Second-order Grüneisen equation for the volume of a crystal

The goal is the volume V(T) of a cubic crystal at zero pressure, correct to second order in the thermal strain, written in terms of its vibrational energy. A diffraction measurement on FeSi supplies the edge a of the cubic cell, and V = a³.

1. Premises and conventions

I take V, the energies and the heat capacity per unit cell. Mode sums run over all vibrations of a large periodic crystal, without the three uniform translations, and are divided by the number of cells.

(a) The Helmholtz energy is quasi-harmonic:

F(V,T) = Φ(V) + Σ kT ln[1 − exp(−ħω_i/kT)].

Here k is the Boltzmann constant, and the frequencies ω_i > 0 depend on V but not explicitly on T. Φ is the static lattice energy plus the zero-point energy. The thermal energy is therefore

E = Σ ħω_i / [exp(ħω_i/kT) − 1],

with the zero-point part excluded. I call −dΦ/dV the cold pressure.

(b) All modes share one Grüneisen parameter,

γ(V) = −d ln ω_i/d ln V = γ0 (V/V0)^q,

with constants γ0 > 0 and q. Constant γ is the case q = 0.

(c) Φ is four times continuously differentiable and has a minimum at V0, with Φ''(V0) > 0. The external pressure is zero.

As T → 0 at fixed V, every term of E vanishes. The thermal pressure found in section 2 is proportional to E, so it vanishes too. Hence V0 is the zero-pressure volume at T = 0. The bulk modulus B0 and its pressure derivative B' are likewise those of the cold curve at V0.

I write x = (V − V0)/V0 for the volume strain and follow the solution that starts at x = 0 when T = 0.

2. Thermal pressure

The pressure is P = −(∂F/∂V)_T. For one mode, the derivative of the thermal free energy with respect to frequency is

∂/∂ω { kT ln[1 − exp(−ħω/kT)] } = ħ/[exp(ħω/kT) − 1].

Premise (b) gives dω_i/dV = −γω_i/V. By the chain rule, each mode contributes +γ/V times its thermal energy to the pressure. Since γ is common to all modes, it comes out of the sum:

P_th = γ(V) E/V.

Zero total pressure then requires

Φ'(V) = γ(V) E/V.   (1)

In (1), E is the thermal energy at temperature T and at the actual volume V(T). I keep this meaning of E until section 6.

3. Cold pressure to second order

Let P_c = −Φ'(V). The bulk modulus on the cold curve is

B = −V dP_c/dV = VΦ''.

At V0 this gives Φ''(V0) = B0/V0. For the pressure derivative I divide dB/dV by dP_c/dV:

B' = (Φ'' + VΦ''')/(−Φ'') = −1 − VΦ'''/Φ''.

At V0, therefore,

V0 Φ'''(V0) = −(B' + 1) Φ''(V0) = −(B' + 1) B0/V0.

Now I expand Φ' about V0, using V − V0 = V0x and Φ'(V0) = 0:

Φ'(V) = V0x Φ''(V0) + ½ V0²x² Φ'''(V0) + O(x³)
      = B0 [x − ½(B' + 1)x²] + O(x³).   (2)

4. Balance of the two pressures

Since V = V0(1 + x), the right side of (1) is

γE/V = (γ0E/V0)(1 + x)^(q−1).

I define

Q = V0B0/γ0,   ε = E/Q.

Q is an energy and ε is a pure number. Inserting (2) into (1) and dividing by B0 gives

x − ½(B' + 1)x² + O(x³) = ε (1 + x)^(q−1).

To isolate ε, I multiply both sides by (1 + x)^(1−q) = 1 + (1 − q)x + O(x²). On the left, the x² coefficient becomes

(1 − q) − ½(B' + 1) = −[½(B' − 1) + q].

The balance is thus

x − bx² + O(x³) = ε,   b = ½(B' − 1) + q.   (3)

The factor 1/V in the thermal pressure turns B' + 1 into B' − 1. The volume dependence of γ adds q.

5. Solving for the volume

The left side of (3) has slope 1 at x = 0, so it can be inverted near that point. I put x = ε + a₂ε² + O(ε³). Substitution gives

ε + (a₂ − b)ε² + O(ε³) = ε,

so a₂ = b and

x = ε + bε² + O(ε³).

The fraction ε/(1 − bε) has the same expansion through ε². Replacing the polynomial by this fraction changes terms from ε³ onward. Multiplying numerator and denominator by Q gives the result:

(V − V0)/V0 = E/(Q − bE) + O(ε³),
Q = V0B0/γ0,
b = ½(B' − 1) + q.   (4)

For constant γ, b = ½(B' − 1).

As a direct check of the inversion, I substitute x = ε/(1 − bε) into the quadratic part of (3):

x − bx² − ε = −b²ε³/(1 − bε)².

The remainder is of third order, as required.

A second check uses a specific cold curve, the Murnaghan form

P_c = (B0/B')[(1 + x)^(−B') − 1],

whose bulk modulus has the constant pressure derivative B'. For q = 1 the factor (1 + x)^(q−1) equals 1, and the full balance can be solved in closed form:

x = (1 − B'ε)^(−1/B') − 1 = ε + ½(B' + 1)ε² + O(ε³).

Equation (4) with q = 1 gives b = ½(B' − 1) + 1 = ½(B' + 1), the same coefficient.

6. Energy computed at fixed volume

If the energy is calculated with the frequencies held at their V0 values, (4) needs one more second-order term. Let E0 and C0 be the thermal energy and the heat capacity C = (∂E/∂T)_V, both taken at V0 and T.

By premise (b), all frequencies scale with one common factor s(V), where d ln s/d ln V = −γ. Multiplying both s and T by a number λ leaves every ratio ħω_i/kT unchanged and multiplies E by λ. Euler's theorem for homogeneous functions then gives

s ∂E/∂s + T ∂E/∂T = E.

Therefore

(∂E/∂ ln V)_T = −γ s ∂E/∂s = γ(TC − E).

I count E0/Q, TC0/Q and T²(∂C/∂T)_V/Q as first-order quantities. To the order needed,

E = E0 + γ0(TC0 − E0)x.

With ε0 = E0/Q and c = γ0(TC0 − E0)/Q, equation (3) becomes

x − bx² = ε0 + cx.

Replacing x by ε0 in the two second-order terms gives x = ε0 + bε0² + cε0. This agrees to second order with ε0/(1 − bε0 − c), so

(V − V0)/V0 = E0/[Q − bE0 − γ0(TC0 − E0)].   (5)

Equation (4) takes the energy at the actual volume, and (5) takes it at V0. Under the stated counting, both are correct to second order.

7. Reading a diffraction series

For T > 0, (4) can be rearranged as

V0E/(V − V0) = Q − bE,

with a relative error of order ε². I therefore plot the left side against E, where E is evaluated at each measured volume. To this order the plot is a straight line with intercept Q and slope −b. If V0 and B0 are known, the intercept gives γ0 = V0B0/Q. The slope fixes the sum ½(B' − 1) + q, so finding q also requires B'.

8. Numerical illustration: a model crystal for FeSi diffraction

I calculate the cell edge that a neutron diffraction measurement would find at 1000 K for a model crystal based on FeSi. The compiled bulk modulus is 178 GPa at room temperature (Study of the compressibility of FeSi). I assume that this value also serves as the model's B0 at T = 0.

The remaining parameters are assumed:
- cell volume V0 = 90 Å³, with 8 atoms per cell;
- γ0 = 2, q = 1 and B' = 4;
- one frequency for all modes, with ħω/k = 350 K at V0.

The constants of the volume equation are

Q = V0B0/γ0 = 50.0 eV,
b = ½(B' − 1) + q = 2.5.

With n atoms per cell there are 3n modes per cell. Writing y = ħω/kT, I have

E = 3nkT y/(e^y − 1),
y(x) = y(0) exp{−(γ0/q)[(1 + x)^q − 1]}.

The second expression follows from integrating premise (b). Since E depends on x, I solve (4) together with these two relations. The solution has E = 1.75 eV and

ε = E/Q = 0.03502,
(V − V0)/V0 = ε/(1 − bε) = 0.03839.

The fixed-volume form (5), with E0 = 1.73 eV and TC0 = 2.05 eV, gives 0.03835.

For comparison, I solve the full balance (1) with the Murnaghan cold curve and the same parameters. The strain is then 0.03846. The error of (4) is less than a tenth of the error made by stopping at x = ε.

The volume strain (V − V0)/V0 of the model crystal is plotted against temperature, with V0 = 90 Å³, 8 atoms per cell, B0 = 178 GPa, B' = 4, γ0 = 2, q = 1 and ħω/k = 350 K at V0 held fixed. The curve of (4) stays close to the full balance over the whole range, while the first-order strain x = ε, taken with the same energy as (4), falls increasingly below both as the crystal is heated.

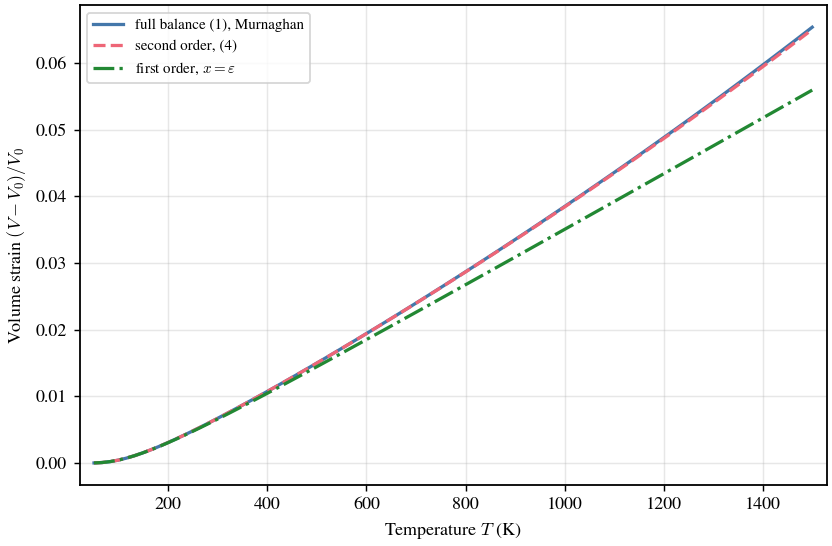

The cell edge follows from a = V^(1/3). In this model it grows from 4.481 Å at T = 0 to 4.538 Å at 1000 K.